# Appendix: Limits and scaling of the current from a tunnelling discharge front

## A.1 Model and conventions

A dielectric film of uniform permittivity $\varepsilon$ fills $0<x<d$ between two ideal conductors held at a fixed voltage. It contains traps of uniform density $N$. At $t=0$, the end of programming, each trap holds one carrier whose charge has magnitude $q$. The traps empty independently to the electrode at $x=0$ with the time constant

$$\tau(x)=t_0\,e^{2kx},\qquad k=\frac{\sqrt{2m\Phi}}{\hbar},$$

where $m$ is the tunnelling mass and $\Phi$ the height of a rectangular barrier above the trap level. Traps neither refill nor exchange carriers, and transit is instantaneous, so the occupancy is $e^{-t/\tau(x)}$. In Sections A.2–A.4, $k$ and $t_0$ are constants and the electrode at $x=d$ accepts no carriers. Section A.5 opens that electrode, and Section A.6 lets the field tilt the barrier.

A sheet of charge $\sigma$ at depth $x$ induces $-\sigma(1-x/d)$ on the electrode at $0$ and $-\sigma x/d$ on the electrode at $d$. When the sheet moves to $x=0$, the second charge is removed through the external circuit. Each carrier therefore contributes $qx/d$, and the transient current per unit area, counted positive for this discharge, is

$$J(t)=qN\int_0^d \frac{x}{d}\,\frac{e^{-t/\tau(x)}}{\tau(x)}\,dx. \tag{A1}$$

Integration over all times gives the total external charge per area, $qNd/2$, independent of $k$ and $t_0$.

## A.2 Dimensional analysis and the scaling function

The seven quantities $J,q,N,d,k,t_0,t$ involve three dimensions: charge, length and time. By the Buckingham theorem they form four groups, which may be taken as $Jt_0d^2/q$, $Nd^3$, $kd$ and $t/t_0$. Equation (A1) is linear in $N$, so the first two groups enter as a ratio. Two independent variables remain, $s$ and $\Lambda$, and we define a third, $a$, from them:

$$s=\frac{t}{t_0},\qquad \Lambda=2kd,\qquad a=se^{-\Lambda}=\frac{t}{t_d}.$$

Here $t_d=t_0e^{\Lambda}$ is the time constant of the deepest trap. With $y=2kx$,

$$J=\frac{qN}{4k^2d\,t}\,G(s,\Lambda),\qquad G=s\int_0^\Lambda y\,e^{-y}\exp(-se^{-y})\,dy. \tag{A2}$$

The substitution $u=se^{-y}$ and one integration by parts give

$$G=\int_a^s \ln\frac{s}{u}\;e^{-u}\,du=\Lambda e^{-a}-E_1(a)+E_1(s), \tag{A3}$$

with the exponential integral $E_1(z)=\int_z^\infty e^{-u}\,du/u$. We also use

$$\operatorname{Ein}(z)=\int_0^z\frac{1-e^{-u}}{u}\,du=\ln z+\gamma+E_1(z),$$

where $\gamma$ is Euler's constant, 0.5772. Since $\ln a=\ln s-\Lambda$, Eq. (A3) becomes

$$G=\ln s+\gamma+E_1(s)-R,\qquad R=\operatorname{Ein}(a)+\Lambda(1-e^{-a}). \tag{A4}$$

The defining integrals give the bounds $0<E_1(s)<e^{-s}/s$ and $0<R<(\Lambda+1)a$. For small $a$, $R=(\Lambda+1)a$ to first order.

## A.3 Regimes in time

### Early times, $s\ll1$

Expanding the occupancy in Eq. (A2) in powers of $s$ gives

$$J=J_0\left[M_1-sM_2+O(s^2)\right],\qquad J_0=\frac{qN}{4k^2d\,t_0},$$

$$M_j=\int_0^\Lambda y\,e^{-jy}\,dy=\frac{1-(1+j\Lambda)e^{-j\Lambda}}{j^2}.$$

The current starts from a finite plateau. For $\Lambda\to\infty$ it is $J_0\operatorname{Ein}(s)/s=J_0(1-s/4+\dots)$. We define the early crossover as the time at which this function has fallen to $J_0/2$, which is 3.87 times $t_0$.

### The front window, $1\ll s\ll e^{\Lambda}/\Lambda$

In this range both $E_1(s)$ and $R$ are small compared with unity by the bounds above, and

$$J\simeq\frac{qN}{4k^2d\,t}\left[\ln\frac{t}{t_0}+\gamma\right]. \tag{A5}$$

The leading term follows from a sharp front. Replace the occupancy by a step at the depth where $\tau=t$, namely $x_f=\ln s/(2k)$. The step advances at the speed $1/(2kt)$, and each carrier it releases has the weight $x_f/d$, so

$$J_{\rm sharp}=qN\,\frac{x_f}{d}\,\frac{dx_f}{dt}=\frac{qN\ln(t/t_0)}{4k^2d\,t}. \tag{A6}$$

The relative correction to Eq. (A6) is $\gamma/\ln s$, which decays logarithmically with time.

This correction comes from the shape of the front. Among the carriers emitted at time $t$, the variable $u=t/\tau$ has the distribution $e^{-u}$, for which $-\ln u$ has mean $\gamma$ and variance $\pi^2/6$. The emitting layer thus has the mean depth and standard deviation

$$\bar x=\frac{\ln s+\gamma}{2k},\qquad w=\frac{\pi}{2k\sqrt6},$$

and it moves inward without broadening. Omitting the weight $x/d$ from Eq. (A1) gives the charge emitted per unit area and time,

$$J_e=\frac{qN}{2kt}\left(e^{-a}-e^{-s}\right)\simeq\frac{qN}{2kt}.$$

The emission follows a pure $1/t$ law, and the logarithm in Eq. (A5) is the displacement factor $J/J_e=\bar x/d$.

The local decay exponent in the window is

$$n=-\frac{d\ln J}{d\ln t}=1-\frac{1}{\ln s+\gamma}. \tag{A7}$$

The sensitivity to the prefactor, $\partial\ln J/\partial\ln t_0$, is $-1/(\ln s+\gamma)$, against $-1$ on the plateau. The product $tJ$ is linear in $\ln t$, with slope $qN/(4k^2d)$ and an extrapolated zero at $t=e^{-\gamma}t_0$. At known $d$, the current in the window therefore fixes $t_0$ and $N/k^2$, but does not separate $N$ from $k$.

### Late crossover and exhaustion

Differentiating Eq. (A3) gives

$$\frac{\partial G}{\partial\ln s}=(1-\Lambda a)\,e^{-a}-e^{-s}.$$

For $\Lambda\gg1$ this vanishes at $a=1/\Lambda$. The product $tJ$ peaks at

$$t_*=\frac{t_d}{\Lambda},$$

so the logarithmic rise ends a factor $\Lambda$ before the time constant of the deepest trap. The interval from $t_0$ to $t_*$ spans $(\Lambda-\ln\Lambda)/\ln10$ decades.

For $a\gg1$ and $s-a\gg1$, the expansion $E_1(a)=e^{-a}(1/a-1/a^2+\dots)$ gives

$$J\simeq\frac{qN}{2kt}\,e^{-t/t_d}\left[1-\frac{1}{\Lambda a}+\dots\right]. \tag{A8}$$

The displacement factor has saturated at unity, and the last traps, next to $x=d$, set an exponential cutoff.

## A.4 Regimes in thickness and decay constant

For a thin or transparent film, $\Lambda(1+s)\ll1$, we expand $e^{-y}\exp(-se^{-y})=e^{-s}[1+(s-1)y+\dots]$ in Eq. (A2). This gives

$$J=\frac{qNd}{2t_0}\,e^{-t/t_0}\left[1+\tfrac23(s-1)\Lambda+\dots\right]. \tag{A9}$$

At leading order all traps share one time constant and no front forms. The current is proportional to $d$ and independent of $k$.

For a thick or opaque film, $(\Lambda+1)a\ll\operatorname{Ein}(s)$, Eq. (A4) gives $G\simeq\operatorname{Ein}(s)-(\Lambda+1)a$. The current then scales as $1/(k^2d)$, with a correction that is exponentially small in $kd$. The factor $1/d$ arises because the emission no longer depends on thickness, while the weight of each carrier is $x/d$.

At a fixed time with $\ln s\gg1$, a maximum separates the two limits. The current is proportional to $G/\Lambda^p$, where $p=1$ if $d$ is varied at fixed $k$, and $p=2$ if $k$ is varied at fixed $d$. Since $\partial G/\partial\Lambda=\Lambda ae^{-a}$, the maximum satisfies

$$\Lambda^2a\,e^{-a}=pG. \tag{A10}$$

Inserting the leading values $G\simeq\Lambda\simeq\ln s$ and $e^{-a}\simeq1$ gives $a\simeq p/\ln s$, or

$$\Lambda_{\max}\simeq\ln s+\ln\frac{\ln s}{p}.$$

The thickness of largest current, $d_{\max}=\Lambda_{\max}/(2k)$ with $p=1$, thus exceeds the front depth by about $\ln(\ln s)/(2k)$.

## A.5 Escape to the second electrode

Let the traps also empty to $x=d$, at the rate $t_1^{-1}e^{-2k(d-x)}$ with $t_1\ge t_0$. A carrier taking this path contributes $-q(1-x/d)$. With $A=se^{-y}$ and $B=(t/t_1)e^{y-\Lambda}$, the function $G$ in Eq. (A2) is replaced by

$$G_2=\int_0^\Lambda\left[yA-(\Lambda-y)B\right]e^{-A-B}\,dy.$$

The product $AB=(t/t_m)^2$ is independent of $y$. Here $t_m=\sqrt{t_0t_1}\,e^{\Lambda/2}$ is the time at which two sharp fronts would meet. Dropping $e^{-B}$ from the first term, or $e^{-A}$ from the second, increases the magnitude of that term by at most $AB\Lambda^2/2$. The two terms have opposite signs, so

$$\left|G_2-G(t/t_0,\Lambda)+G(t/t_1,\Lambda)\right|\le\frac{\Lambda^2}{2}\left(\frac{t}{t_m}\right)^2.$$

For $t\ll t_m/\Lambda$ and $t\ll t_*$ the fronts are therefore independent, and $G_2\simeq\operatorname{Ein}(t/t_0)-\operatorname{Ein}(t/t_1)$.

The crossover lies at $t\sim t_1$. For $t_0\ll t\ll t_1$, Eq. (A5) holds with the additional term $-t/t_1$ in the bracket. For $t\gg t_1$ the time dependence of the two logarithms cancels:

$$J\simeq\frac{qN}{4k^2d\,t}\left[\ln\frac{t_1}{t_0}+E_1(s)-E_1(t/t_1)\right]. \tag{A11}$$

This is a pure $1/t$ decay with exponentially small corrections. For $t_1=t_0$ the integrand of $G_2$ is odd about the midplane, and the external current vanishes at all times. In this model the logarithmic rise of $tJ$ thus requires $t\ll t_1$.

## A.6 Regimes in bias and trap density

We close the second electrode again and include a uniform applied field $F\ge0$ that pushes carriers toward $x=0$, together with the field of the trapped charge. The trap level is taken to lie $\Phi$ below the local band edge, and $t_0$ is held fixed. Two new groups appear:

$$\beta=\frac{qFd}{\Phi},\qquad \nu=\frac{q^2Nd^2}{\varepsilon\Phi}.$$

We work in the sharp-front limit, $\Lambda\to\infty$ at fixed $\xi_0=\ln s/\Lambda<1$, and write $\xi=x_f/d$.

By the induced-charge rule of Section A.1, the filled region $x_f<x<d$ adds the field $qN(d-x_f)^2/(2\varepsilon d)$ in the emptied region. A carrier at the front sees the barrier $\Phi[1-b(\xi-x/d)]$, with $b=\beta+\nu(1-\xi)^2/2$. For $b\xi<1$ the WKB exponent that replaces $2kx_f$ is

$$S=\frac{2\Lambda}{3b}\left[1-(1-b\xi)^{3/2}\right]=\Lambda\left[\xi-\frac{b\xi^2}{4}+\dots\right]. \tag{A12}$$

For small $\beta$ and $\nu$, the front condition $S=\ln s$ gives

$$\xi=\xi_0+\frac{\beta}{4}\xi_0^2+\frac{\nu}{8}\xi_0^2(1-\xi_0)^2.$$

Inserting this in $J=qNd\,\xi\,d\xi/dt$ yields, to first order,

$$\frac{J}{J_{\rm sharp}}=1+\frac34\beta\xi_0+\frac{\nu}{8}\,\xi_0(1-\xi_0)(3-5\xi_0). \tag{A13}$$

The applied field raises the current. The space charge adds a term quadratic in $N$, which raises the current for $\xi_0<3/5$ and lowers it for deeper fronts.

The crossover to strong fields lies at $b\xi=1$, where the barrier becomes triangular and $S=2\Lambda/(3b)$. At $\beta=0$ the product $b\xi$ has its maximum $2\nu/27$ at $\xi=1/3$. At $\nu=0$ its maximum is $\beta$. Taken separately, density and field therefore leave the barrier trapezoidal at every front position if they lie below

$$N_c=\frac{27\,\varepsilon\Phi}{2q^2d^2},\qquad F_c=\frac{\Phi}{qd}.$$

For $\beta>1$ and $\nu\to0$, all traps deeper than $d/\beta$ share the time constant $\tau_F=t_0e^{2\Lambda/(3\beta)}$. By Eq. (A1) they contribute

$$J_F=\frac{qNd}{2\tau_F}\left(1-\frac{1}{\beta^2}\right)e^{-t/\tau_F}.$$

The front is then confined to the shallower traps, which carry the fraction $1/\beta^2$ of the external charge.

## A.7 Numbers for a tunnel oxide

Consider a model oxide of thickness 7 nm between 1 ms and 100 s after programming, with one accepting electrode and zero applied field. The following parameters are assumed, and the results are those of the model:

- barrier height $\Phi$ = 3 eV;
- tunnelling mass $m$ = 0.5 electron masses;
- prefactor $t_0$ = 1 × 10⁻¹³ s;
- trap density $N$ = 1 × 10¹⁸ cm⁻³, with $q$ the elementary charge;
- relative permittivity 4.

They give $k$ = 6.27 nm⁻¹ and $\Lambda$ = 87.8. The front has the width $w$ = 0.102 nm and advances by 0.183 nm per decade of time.

The early crossover lies at 3.9 × 10⁻¹³ s and the late one at $t_*$ = 1.6 × 10²³ s, so the whole interval falls inside the front window. Throughout it, $s$ is at least 1 × 10¹⁰ and $R$ is below 1 × 10⁻²¹. Equations (A5) and (A7) give the following values.

| $t$ (s) | $\bar x$ (nm) | $J/J_e$ | $J$ (A/cm²) | $n$ | $\gamma/\ln s$ (%) |
|---|---|---|---|---|---|
| 0.001 | 1.88 | 0.269 | 3.43 × 10⁻⁷ | 0.958 | 2.5 |
| 0.1 | 2.25 | 0.321 | 4.10 × 10⁻⁹ | 0.965 | 2.1 |
| 1 | 2.43 | 0.347 | 4.43 × 10⁻¹⁰ | 0.967 | 1.9 |
| 100 | 2.80 | 0.400 | 5.10 × 10⁻¹² | 0.972 | 1.7 |

Across the interval $tJ$ grows by the factor 1.49. The charge passed through the circuit is the increase of $qN\bar x^2/(2d)$, namely 4.91 × 10⁻⁹ C/cm², or 8.8 % of the total $qNd/2$.

The root of Eq. (A10) puts $d_{\max}$ at 2.11 nm at the start of the interval and at 3.05 nm at its end. The oxide is thicker than both and lies on the branch $J\propto1/d$.

The space-charge parameter is $\nu$ = 0.074, and $N_c$ = 1.8 × 10²⁰ cm⁻³. The density term of Eq. (A13) is 0.30 % at the start and 0.23 % at the end, smaller at both times than the correction $\gamma/\ln s$. The crossover field is $F_c$ = 0.429 V/nm. An assumed field of 0.1 V/nm gives $\beta$ = 0.233 and first-order increases of 4.6 % and 6.9 % at the same two times, both larger than $\gamma/\ln s$.

If the second electrode is opened at zero field with an assumed $t_1$ = 1 × 10⁻⁹ s, the fronts meet at $t_m$ = 1.2 × 10⁸ s. The interval then satisfies $t_1\ll t\ll t_m/\Lambda$, and Eq. (A11) applies. The current falls as $1/t$ from 1.34 × 10⁻⁷ A/cm² to 1.34 × 10⁻¹² A/cm², which is 39 % and 26 % of the respective values for one accepting electrode.

The plot below shows $tJ$ in units of $qN/(4k^2d)$ for this oxide at zero field, with $\Lambda$ = 87.8 and $t_0$ = 1 × 10⁻¹³ s, over times reaching far beyond the interval on both sides. With one accepting electrode, the full result (A3) follows the logarithmic rise of Eq. (A5) through the front window, peaks at $t_*$ and collapses as the deepest traps empty. With the second electrode open and $t_1$ = 1 × 10⁻⁹ s, the rise stops near $t_1$ at the level $\ln(t_1/t_0)$ = 9.21, and this pure $1/t$ decay of the current lasts until the fronts meet near $t_m$.

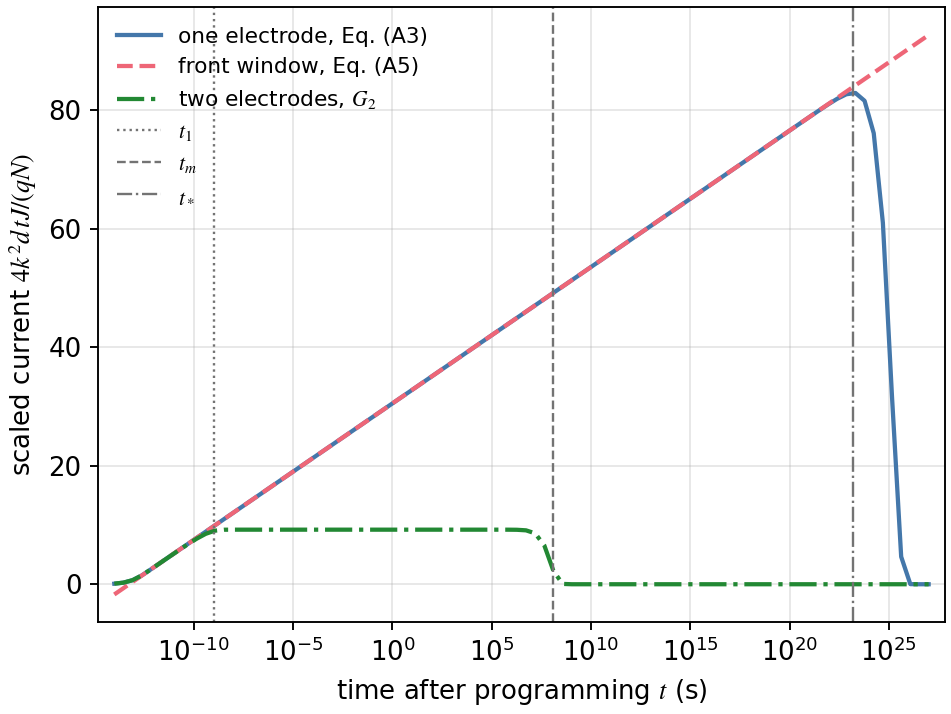

